# Infrared fixed point and critical flavour number of QED3

## Conventions

**At the Lagrangian.** Space-time is three-dimensional and Euclidean, $\hbar=c=1$, and

$$\mathcal L=\sum_{j=1}^N\bar\psi_j\gamma_\mu(\partial_\mu-ieA_\mu)\psi_j+\tfrac14F_{\mu\nu}F_{\mu\nu}.$$

The $\gamma_\mu$ are Hermitian $4\times4$ matrices with $\{\gamma_\mu,\gamma_\nu\}=2\delta_{\mu\nu}$, so that $\mathrm{tr}\,1=4$ and $\gamma_\mu(\gamma\cdot k)\gamma_\mu=-\gamma\cdot k$. A fermion line of mass $m$ is $(i\gamma\cdot k+m)^{-1}$ and a vertex is $ie\gamma_\mu$. Fourier transforms follow $f(x)=\int d^3p\,(2\pi)^{-3}\exp(ip\cdot x)f(p)$, and in scalar expressions $p,k,q,x$ denote lengths. Since $e^2$ has the dimension of mass, it defines a scale

$$\alpha=\frac{Ne^2}{8},$$

which is held fixed in the $1/N$ expansion. We treat $N$ as continuous.

**At "massless".** There is a Hermitian matrix $\gamma_4$, with $\gamma_4^2=1$, that anticommutes with the three $\gamma_\mu$. The rotation $\psi\to\exp(i\epsilon\gamma_4)\psi$, $\bar\psi\to\bar\psi\exp(i\epsilon\gamma_4)$ leaves $\mathcal L$ unchanged and shifts $\bar\psi\psi$ by $2i\epsilon\,\bar\psi\gamma_4\psi$ at first order. A mass proportional to the unit matrix therefore breaks a continuous symmetry. We ask whether such a mass, equal for all flavours, arises spontaneously.

**At "photon propagator".** Current conservation gives $\Pi_{\mu\nu}=(\delta_{\mu\nu}-q_\mu q_\nu/q^2)\Pi(q)$, whose trace is $2\Pi$. The longitudinal part of the propagator is a gauge choice, and we take

$$D_{\mu\nu}(q)=\Big[\delta_{\mu\nu}-(1-\xi)\frac{q_\mu q_\nu}{q^2}\Big]D(q),\qquad D(q)=\frac1{q^2+\Pi(q)}.\tag{1}$$

Landau gauge is $\xi=0$. The tensor is symmetric, so $\gamma_\mu\gamma_\nu D_{\mu\nu}=(2+\xi)D$. We keep $\xi>-2$ and abbreviate

$$\lambda=\frac{4(2+\xi)}{\pi^2N},\qquad \nu=\sqrt{\lambda-\tfrac14}.\tag{2}$$

**At "leading order".** Both derivations use the ladder approximation: bare vertices, no wave-function renormalisation, and a photon dressed with the massless one-loop $\Pi$. The first solves for a self-consistent mass in momentum space. The second works in position space and asks when a fermion and an antifermion bind into a Goldstone boson.

## First derivation: the gap equation

**At $\Pi=Ne^2p/8$.** The closed loop carries a minus sign and a factor $N$. With two massless lines,

$$\Pi_{\mu\nu}(p)=Ne^2\int\frac{d^3k}{(2\pi)^3}\,\frac{\mathrm{tr}[\gamma_\mu\,\gamma\cdot k\,\gamma_\nu\,\gamma\cdot(k+p)]}{k^2(k+p)^2}.$$

Contracting the indices turns the numerator into $-4k\cdot(k+p)=2[p^2-k^2-(k+p)^2]$. The last two terms each cancel a denominator and leave integrals without a scale, which vanish in dimensional regularisation. A Feynman parameter $u$ and the integral $\int d^3k\,(2\pi)^{-3}(k^2+\Delta)^{-2}=1/(8\pi\sqrt\Delta)$ give

$$\Pi(p)=Ne^2p^2\int_0^1\frac{du}{8\pi p\sqrt{u(1-u)}}=\frac{Ne^2p}{8}=\alpha p.\tag{3}$$

For $p\ll\alpha$ this term outweighs the Maxwell term $p^2$, and $D\to8/(Ne^2p)$.

**At "the coupling is $1/N$".** An exchanged photon enters amplitudes as $e^2D$. The dimensionless strength of the exchange is $g=e^2pD(p)=e^2/(p+\alpha)$, and differentiation gives

$$p\frac{dg}{dp}=-g\Big(1-\frac{Ng}{8}\Big).\tag{4}$$

The zero at $g=0$ is approached as $p\to\infty$. The zero at $g_*=8/N$ has slope $+1$, so $g-g_*$ vanishes linearly as $p\to0$: it is an infrared fixed point. There the charge has dropped out, and each photon line carries $8/(Nq)$.

**At the gap equation.** The Dyson equation with a bare vertex is

$$S^{-1}(p)=i\gamma\cdot p+e^2\int\frac{d^3k}{(2\pi)^3}\,\gamma_\mu S(k)\gamma_\nu D_{\mu\nu}(p-k).$$

Insert $S^{-1}=i\gamma\cdot p+\Sigma(p)$ and take the trace:

$$\Sigma(p)=(2+\xi)e^2\int\frac{d^3k}{(2\pi)^3}\,D(|p-k|)\,\frac{\Sigma(k)}{k^2+\Sigma^2(k)}.\tag{5}$$

As a premise of this route, replace $e^2D$ by its fixed-point form $8/(Nq)$ and cut the integral off at $k=\alpha$, the scale where $D$ turns over to $1/q^2$. The angular average is

$$\frac12\int_{-1}^1\frac{d\cos\vartheta}{\sqrt{p^2+k^2-2pk\cos\vartheta}}=\frac1{\max(p,k)}.$$

The radial measure is $k^2dk/(2\pi^2)$, and the constants combine to $(2+\xi)(8/N)/(2\pi^2)=\lambda$. Hence

$$\Sigma(p)=\lambda\int_0^\alpha\frac{k^2\,dk}{\max(p,k)}\,\frac{\Sigma(k)}{k^2+\Sigma^2(k)}.\tag{6}$$

**At $\Sigma\sim p^{-b}$.** In the window $|\Sigma|\ll p\ll\alpha$, drop $\Sigma^2$ from the denominator and extend the integral to infinity. For $0<\mathrm{Re}\,b<1$ a power reproduces itself:

$$\frac1p\int_0^pk^{-b}dk+\int_p^\infty k^{-b-1}dk=\Big(\frac1{1-b}+\frac1b\Big)p^{-b}.$$

The bracket equals $1/[b(1-b)]$, so

$$b(1-b)=\lambda,\qquad b=\tfrac12\pm\sqrt{\tfrac14-\lambda}.\tag{7}$$

In Landau gauge the right side of the first equation is $8/(\pi^2N)$. The two roots meet at $\lambda=1/4$, that is at

$$N_c=\frac{16(2+\xi)}{\pi^2},\qquad N_c\big|_{\xi=0}=\frac{32}{\pi^2}.\tag{8}$$

For $N<N_c$ they are $b=\frac12\pm i\nu$. Because $\lambda=N_c/(4N)$, we have $2\nu=\sqrt{N_c/N-1}$.

**At "no mass above $N_c$".** Real exponents alone do not yet exclude a solution, but a bound on the nonlinear equation does. Let $\Sigma$ be a bounded solution of (6), and let $Q$ be the supremum of $\sqrt p\,|\Sigma(p)|$ on $0<p\le\alpha$. Dropping $\Sigma^2$ and extending the range both enlarge the integral of the modulus. The power integral with $b=1/2$ then gives

$$|\Sigma(p)|\le\lambda Q\int_0^\infty\frac{k^{-1/2}\,dk}{\max(p,k)}=\frac{4\lambda Q}{\sqrt p}.$$

Thus $Q\le4\lambda Q$, which forces $Q=0$ for $N>N_c$.

**At the boundary conditions.** Multiply (6) by $p$ and differentiate. The terms from the limit $k=p$ cancel, leaving

$$(p\Sigma)'=\lambda\int_p^\alpha\frac{k\,\Sigma(k)\,dk}{k^2+\Sigma^2(k)}.$$

A second derivative yields a local problem, with $\Sigma(0)=m$ finite:

$$(p\Sigma)''+\frac{\lambda\,p\Sigma}{p^2+\Sigma^2}=0,\qquad(p\Sigma)'\big|_{p=\alpha}=0.\tag{9}$$

The second premise of this route is to replace $\Sigma^2$ in the denominator by $m^2$. In the variable $-p^2/m^2$ the equation is then hypergeometric, with regular solution

$$\Sigma(p)=m\;{}_2F_1\Big(\tfrac14+\tfrac{i\nu}2,\tfrac14-\tfrac{i\nu}2;\tfrac32;-\frac{p^2}{m^2}\Big).$$

**At the exponential.** For $p\gg m$ the connection formula of ${}_2F_1$ gives

$$\frac{\Sigma}{m}\simeq2\,\mathrm{Re}\Bigg[\frac{\Gamma(\frac32)\Gamma(i\nu)}{\Gamma(\frac14+\frac{i\nu}2)\Gamma(\frac54+\frac{i\nu}2)}\Big(\frac pm\Big)^{-1/2+i\nu}\Bigg].$$

With $\Gamma(i\nu)=\Gamma(1+i\nu)/(i\nu)$ this becomes

$$\Sigma\propto\frac{\sin[\nu\ln(p/m)+\theta]}{\sqrt p},\qquad\theta=\arg\frac{\Gamma(1+i\nu)}{\Gamma(\frac14+\frac{i\nu}2)\Gamma(\frac54+\frac{i\nu}2)}.$$

Call the argument of the sine $\varphi$. The condition at $p=\alpha$ reads $\frac12\sin\varphi+\nu\cos\varphi=0$, so $\varphi=n\pi-\arctan2\nu$ there. We take $n=1$, the solution without a node and with the largest mass:

$$m=\alpha\exp\Big[-\frac{\pi-\arctan2\nu-\theta}{\nu}\Big].\tag{10}$$

As $\nu\to0$, $\arctan2\nu\simeq2\nu$. The logarithmic derivative of $\Gamma$ is $-\gamma_E$ at $1$ and $-\gamma_E-\pi/2-3\ln2$ at $1/4$, where $\gamma_E$ is Euler's constant, and it is larger by $4$ at $5/4$ than at $1/4$. These values give $\theta\simeq(\pi/2+3\ln2-2)\nu$. Therefore, as $N$ approaches $N_c$ from below,

$$\Sigma(0)\simeq C\,\frac{Ne^2}{8}\exp\Big[-\frac{2\pi}{\sqrt{N_c/N-1}}\Big],\tag{11}$$

with $C=8\exp(\pi/2)$, or 38.5. The exponent is $\pi/\nu$, the interval of $\ln p$ that half an oscillation occupies.

## Second derivation: the Goldstone boson as a bound state

**At the polarisation, without a loop integral.** The massless propagator inverts $\gamma\cdot\partial$. Since $-\nabla^2(1/4\pi x)=\delta^3(x)$, it is $S(x)=\gamma\cdot x/(4\pi x^3)$. At separated points the loop is a product:

$$\Pi_{\mu\nu}(x)=-Ne^2\,\mathrm{tr}[\gamma_\mu S(x)\gamma_\nu S(-x)]=\frac{Ne^2}{4\pi^2}\,\frac{2x_\mu x_\nu-x^2\delta_{\mu\nu}}{x^6}.$$

Its trace is $-Ne^2/(4\pi^2x^4)$. A constant potential is a pure gauge, so the transform must vanish at $p=0$. This fixes the contact term and amounts to subtracting $1$ from the plane wave. After the angular integration,

$$2\Pi(p)=-\frac{Ne^2}{\pi}\int_0^\infty\frac{dx}{x^2}\Big(\frac{\sin px}{px}-1\Big)=\frac{Ne^2p}{4}.$$

The last step uses $\int_0^\infty(\sin u-u)\,u^{-3}du=-\pi/4$, which two integrations by parts reduce to the Dirichlet integral. So $\Pi=Ne^2p/8$.

**At the fixed point, seen at large distance.** The transform of $D=1/(q^2+\alpha q)$ is

$$D(x)=\frac1{2\pi^2x}\int_0^\infty\frac{\sin qx}{q+\alpha}\,dq.$$

Write $1/(q+\alpha)=\int_0^\infty\exp[-(q+\alpha)\tau]\,d\tau$, integrate over $q$, and put $s=\alpha\tau$:

$$e^2D(x)=\frac{4}{\pi^2N}\,\frac{w(\alpha x)}{x^2},\qquad w(z)=\int_0^\infty\frac{\exp(-s)\,ds}{1+s^2/z^2}.\tag{12}$$

The integrand grows with $z$, so $w$ rises monotonically. Dropping the exponential shows that $w<\pi z/2$, and $w$ approaches this bound as $z\to0$. The inequality $1/(1+v)\ge1-v$ gives $0<1-w\le2/z^2$. The dimensionless strength $x^2e^2D(x)$ thus runs from zero to the constant $4/(\pi^2N)$. This is the fixed point, since $1/(2\pi^2x^2)$ is the transform of $1/q$.

**At the choice of channel.** If the $\gamma_4$ rotation is spontaneously broken, Goldstone's theorem requires a massless boson coupled to $\bar\psi\gamma_4\psi$. The ladder in that channel must then have a pole at zero total momentum. As the premise of this route, give the fermion lines a constant trial mass $m$ and fix it by demanding that pole.

Write the pair amplitude as $\gamma_4\chi(x)$, where $x$ is the separation of fermion and antifermion. One rung multiplies it by the photon propagator:

$$(ie)^2\gamma_\mu\gamma_4\gamma_\nu D_{\mu\nu}(x)\,\chi=\gamma_4\,U\chi,\qquad U(x)=\frac{\lambda\,w(\alpha x)}{x^2}.$$

The two fermion lines then act as

$$(\gamma\cdot\partial+m)^{-1}\gamma_4(\gamma\cdot\partial+m)^{-1}=\gamma_4(m^2-\nabla^2)^{-1}.$$

The geometric series of rungs has a pole when one such step reproduces the amplitude, $\chi=(m^2-\nabla^2)^{-1}U\chi$. Equivalently,

$$H\chi=-m^2\chi,\qquad H=-\nabla^2-\frac{\lambda\,w(\alpha x)}{x^2}.\tag{13}$$

The squared fermion mass is the binding energy of a three-dimensional Schrödinger problem. Its potential is Coulombic at short distance and inverse-square at long distance.

**At the threshold.** A centrifugal term raises the energy, so take $\chi$ spherically symmetric. Put $t=\ln\alpha x$ and $\chi=y(t)/\sqrt x$, and let a dot denote $d/dt$. For $y$ vanishing at both ends,

$$\int d^3x\,\chi H\chi=4\pi\int dt\,\big[\dot y^2+(\tfrac14-\lambda w)\,y^2\big].\tag{14}$$

For $\lambda\le1/4$ the integrand is non-negative because $w<1$. Then $H$ has no negative eigenvalue, and no mass satisfies (13).

For $\lambda>1/4$ take $y=\sin[\pi(t-t_1)/T]$ on $t_1<t<t_1+T$ and zero elsewhere. Since $w$ increases, (14) is at most $2\pi T[\pi^2/T^2+\frac14-\lambda w_1]$, where $w_1$ is the value of $w$ at $t_1$. This is negative for sufficiently large $t_1$ and $T$, and the variational principle guarantees a bound state. The threshold is therefore $\lambda=1/4$, which is $N_c=32/\pi^2$ in Landau gauge. No cutoff has been introduced.

**At the power law.** In the window $1/\alpha\ll x\ll1/m$, equation (13) reduces to $-\nabla^2\chi=\lambda\chi/x^2$. Since $-\nabla^2x^{b-1}=b(1-b)\,x^{b-3}$, its solutions are $\chi\propto x^{b-1}$ with $b(1-b)=\lambda$. Their transforms scale as $p^{-2-b}$. Removing the two fermion lines multiplies by $p^2$ and leaves a vertex proportional to $p^{-b}$.

**At the binding energy.** In terms of $y$, equation (13) is

$$\ddot y+\big[\nu^2-\lambda(1-w)-m^2x^2\big]y=0.\tag{15}$$

Take $m\ll\alpha$, so that the regions $mx\ll1$ and $\alpha x\gg1$ overlap. In the inner region drop $m$. The regular solution starts as $\exp(t/2)$ and, once $w$ has approached $1$, becomes proportional to $\sin(\nu t+\delta)$. This defines a phase $\delta(\nu)$ that does not depend on $m$.

In the outer region put $w=1$. The decaying solution is the modified Bessel function $K_{i\nu}(mx)$, which for $mx\ll1$ is

$$K_{i\nu}(mx)\simeq\frac{|\Gamma(1+i\nu)|}{\nu}\sin\Big[\sigma-\nu\ln\frac{mx}2\Big],\qquad\sigma=\arg\Gamma(1+i\nu).$$

One phase grows with $x$ and the other falls at the same rate. The two sines are the same nodeless function when their arguments add up to $\pi$, which gives the ground state:

$$m=2\alpha\exp\Big[-\frac{\pi-\delta-\sigma}{\nu}\Big].\tag{16}$$

**At the short-distance phase.** To extract the exponent from (16) we need $\delta$ to vanish with $\nu$. At $\nu=0$ the inner equation is $\ddot y=\frac14(1-w)y$. Its regular solution is positive, increasing and convex. Because $1-w\le2\exp(-2t)$, it tends to a straight line of positive slope, proportional to $t+t_0$ with finite $t_0$.

The solution depends continuously on $\nu$, so $\sin(\nu t+\delta)/\nu$ must go over into this line, and $\delta\simeq\nu t_0$. With $\sigma\simeq-\gamma_E\nu$, equation (16) becomes

$$m\simeq2\exp(t_0-\gamma_E)\,\alpha\exp(-\pi/\nu).$$

Since $\pi/\nu=2\pi/\sqrt{N_c/N-1}$, this is the law (11) with $C=2\exp(t_0-\gamma_E)$. The shape of the potential at $x\sim1/\alpha$ enters the prefactor and leaves the exponent unchanged.

**At the prefactor.** For a closed form, replace $w$ by its two asymptotes, $\bar w=\min(\pi z/2,1)$, which meet at $z=2/\pi$. Below that point the inner solution is $y=J_1(\sqrt{2\pi\lambda z})$. Matching $\dot y/y$ there to the sine gives the phase $\bar\delta$ of this model:

$$\bar\delta=\nu\ln\frac\pi2+\mathrm{arccot}\,\frac{\kappa}{\nu},\qquad\kappa=\sqrt\lambda\,\frac{J_0(2\sqrt\lambda)}{J_1(2\sqrt\lambda)}-\frac12,\tag{17}$$

with the arccotangent between $0$ and $\pi$. At threshold $t_0=\ln(\pi/2)+1/\kappa$, so $C=\pi\exp(1/\kappa-\gamma_E)$ with $\kappa$ taken at $\lambda=1/4$. Its value is 26.4. Since $\bar w\ge w$, the model binds more deeply, and this is an upper bound on the prefactor belonging to (13).

## The improved estimate and the lattice at $N=2$

**At the gauge dependence.** The value (8) depends on $\xi$. To find what cancels this dependence at order $1/N$, restore the wave-function factor, $S^{-1}=i\gamma\cdot p\,Z(p)+B(p)$. The transform of $q_\mu q_\nu/q^3$ is $\partial_\mu\partial_\nu\ln x/(2\pi^2)$, so for $\alpha x\gg1$

$$e^2D_{\mu\nu}(x)=\frac{4}{\pi^2Nx^2}\Big[\xi\,\delta_{\mu\nu}+2(1-\xi)\frac{x_\mu x_\nu}{x^2}\Big].$$

The massless self-energy is again a product:

$$e^2\gamma_\mu S(x)\gamma_\nu D_{\mu\nu}(x)=\frac{2-3\xi}{\pi^3N}\,\frac{\gamma\cdot x}{x^5}.\tag{18}$$

In its transform the logarithm comes from $1/\alpha<x<1/p$. There, expand the plane wave to the term $-ip\cdot x$ and average $x_\mu x_\nu$ to $x^2\delta_{\mu\nu}/3$. For $B$, add a small bare mass $m_0$ and iterate (6) once to first order in $m_0$. The logarithmic terms are

$$Z=1+\frac{4(3\xi-2)}{3\pi^2N}\ln\frac\alpha p,\qquad B=m_0\Big[1+\lambda\ln\frac\alpha p\Big].$$

The gauge parameter cancels from the mass function:

$$\frac BZ=m_0\Big[1+\frac{32}{3\pi^2N}\ln\frac\alpha p\Big].$$

Comparison with $(\alpha/p)^b$ gives $b=32/(3\pi^2N)$ at order $1/N$, for every $\xi$.

**At $128/(3\pi^2)$.** In the gauge $\xi=2/3$ the large-distance self-energy (18) vanishes, and with it the logarithm in $Z$ at order $1/N$. In the same gauge $\lambda$ equals the gauge-independent coefficient just found. The improved estimate is the ladder in this gauge:

$$b(1-b)=\frac{32}{3\pi^2N},\qquad N_c=\frac{128}{3\pi^2}.\tag{19}$$

It raises $N_c$ from 3.24 to 4.32. Equations (10), (11), (16) and (17) carry over with the new $\lambda$, and $N=2$ lies below the threshold in both cases.

**At "finite volume", first route.** Model a box of side $L$ by removing from (6) all momenta below $\mu=\pi/L$, the lowest momentum along an antiperiodic direction. The kernel is positive and $\Sigma^2$ weakens it. A nonzero solution therefore requires the largest eigenvalue of the linearised kernel to reach $1$.

The linear equation has the extra condition $\Sigma'(\mu)=0$, which selects $\Sigma\propto p^{-1/2}\sin[\nu\ln(p/\mu)+\arctan2\nu]$. The condition at $p=\alpha$ then gives $\nu\ln(\alpha/\mu)+2\arctan2\nu=\pi$. The box must be at least as large as

$$e^2L_1=\frac{8\pi}{N}\exp\Big[\frac{\pi-2\arctan2\nu}{\nu}\Big].\tag{20}$$

**At "finite volume", second route.** Model the box by a wall, $\chi=0$ at separation $x=L/2$. By Sturm's oscillation theorem, $H$ has a negative eigenvalue precisely when its zero-energy solution has a node inside the wall. For $\bar w$ the first node lies at $\nu t+\bar\delta=\pi$. For the weaker potential $w$ it lies farther out, so the box must exceed

$$e^2L_2=\frac{16}{N}\exp\Big[\frac{\pi-\bar\delta}{\nu}\Big].\tag{21}$$

Both lengths diverge as $\exp(\pi/\nu)$ when $N\to N_c$, in step with the inverse mass.

**At the number of sites.** Take $N$ = 2 and an assumed lattice spacing $\ell$ with $e^2\ell$ = 0.5. Then $\alpha\ell$ = 0.125, so the spacing is finer than the crossover length $1/\alpha$. The two box models give:

| Quantity | Landau gauge, $\xi=0$ | Improved, $\xi=2/3$ |
|---|---|---|
| $N_c$ | 3.24 | 4.32 |
| $\nu$ | 0.394 | 0.539 |
| $\exp(-\pi/\nu)$ | 3.45 × 10⁻⁴ | 0.00294 |
| $m/\alpha$ from (10) | 0.00756 | 0.0478 |
| $m/\alpha$ from (16) and (17) | 0.00717 | 0.0545 |
| $e^2L_1$ | 1230 | 202 |
| $e^2L_2$ | 1330 | 183 |
| Sites per side, $L_1/\ell$ | 2460 | 404 |
| Sites per side, $L_2/\ell$ | 2650 | 365 |

Solving the boundary condition of each route without expanding in $m/\alpha$ changes each of the four masses by less than one per cent. With the improved $N_c$, the mass (10) exceeds the bare estimate $\alpha\exp(-\pi/\nu)$ by a factor of 16.3, so the phases must be kept when a length is inferred from it.

The mass $m/\alpha$ depends on $N$ and $\xi$ only through $N/N_c$, so when it is plotted against this ratio one curve per route serves both gauges, and the vertical lines mark where $N$ = 2 falls in each. The two routes stay close together while the mass drops by several orders of magnitude towards $N_c$. The bare estimate $\exp(-\pi/\nu)$ follows the same fall but lies more than an order of magnitude lower throughout the range shown.

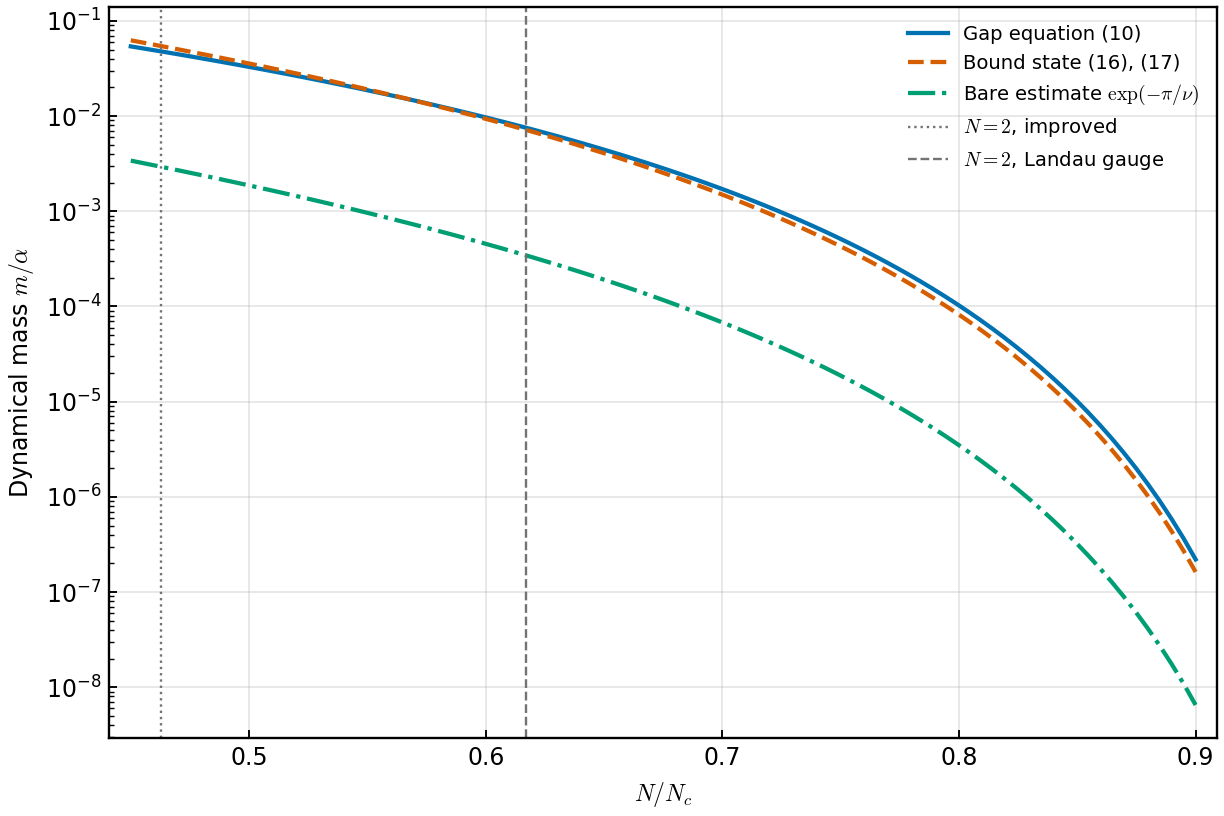

Raising $N_c$ by the factor $4/3$ shortens $L_1$ by a factor of 6.10 and $L_2$ by a factor of 7.27. A lattice of 100 sites per side at this spacing is smaller than all four thresholds. Both models give zero mass on it, although both give a mass at $N=2$ in infinite volume. Within these models, a vanishing mass on such a lattice does not imply $N_c<2$.

## What each route assumes

**Both routes.** The photon is dressed by the one-loop polarisation, the leading term in $1/N$, and this form is used at $N$ of a few. The polarisation keeps its massless form at all momenta, including those below $m$. Vertices are bare, $Z=1$, and crossed rungs are omitted. The mass is proportional to the unit matrix and equal for all flavours, and the nodeless solution is selected. Equations (10) and (16) take $m\ll\alpha$, and (11) takes $N\to N_c$ from below.

**The first route.** Dimensional regularisation defines the loop. The photon propagator is replaced by its fixed-point form, with a sharp cutoff at $\alpha$. Under these premises the absence of a nonzero bounded solution for $N>N_c$ holds for the nonlinear equation (6). The solution for $N<N_c$, and with it the prefactor $8\exp(\pi/2)$, needs the further replacement $\Sigma^2\to m^2$ in the denominator.

**The second route.** Gauge invariance fixes the contact term of the loop. Goldstone's theorem supplies the condition for the mass, and the fermion lines carry a constant $m$. The propagator $1/(q^2+\alpha q)$ is kept at all momenta, so the threshold and the exponent need no cutoff. The closed-form prefactor and the tabulated values use $\bar w$ in place of $w$.

**What their agreement shows.** With $\Sigma^2\to m^2$ in the denominator, the substitution $\chi(p)=\Sigma(p)/(p^2+m^2)$ turns (5) into the Fourier transform of (13). The two conditions on the mass are thus consistent within one truncation. Their agreement shows that $N_c$ and the exponent $\pi/\nu$ are the same for a sharp cutoff and for the smooth crossover at $\alpha$. It does not test the ladder approximation, which they share.

**The improved estimate and the sizes.** Gauge independence has been derived for the $1/N$ coefficient of $b$. The value $128/(3\pi^2)$ adds the premise that $b(1-b)$ contains no higher powers of $1/N$. The lattice sizes further assume that a box acts as a lower momentum cutoff or as a wall, with the infinite-volume polarisation and the continuum symmetry unchanged.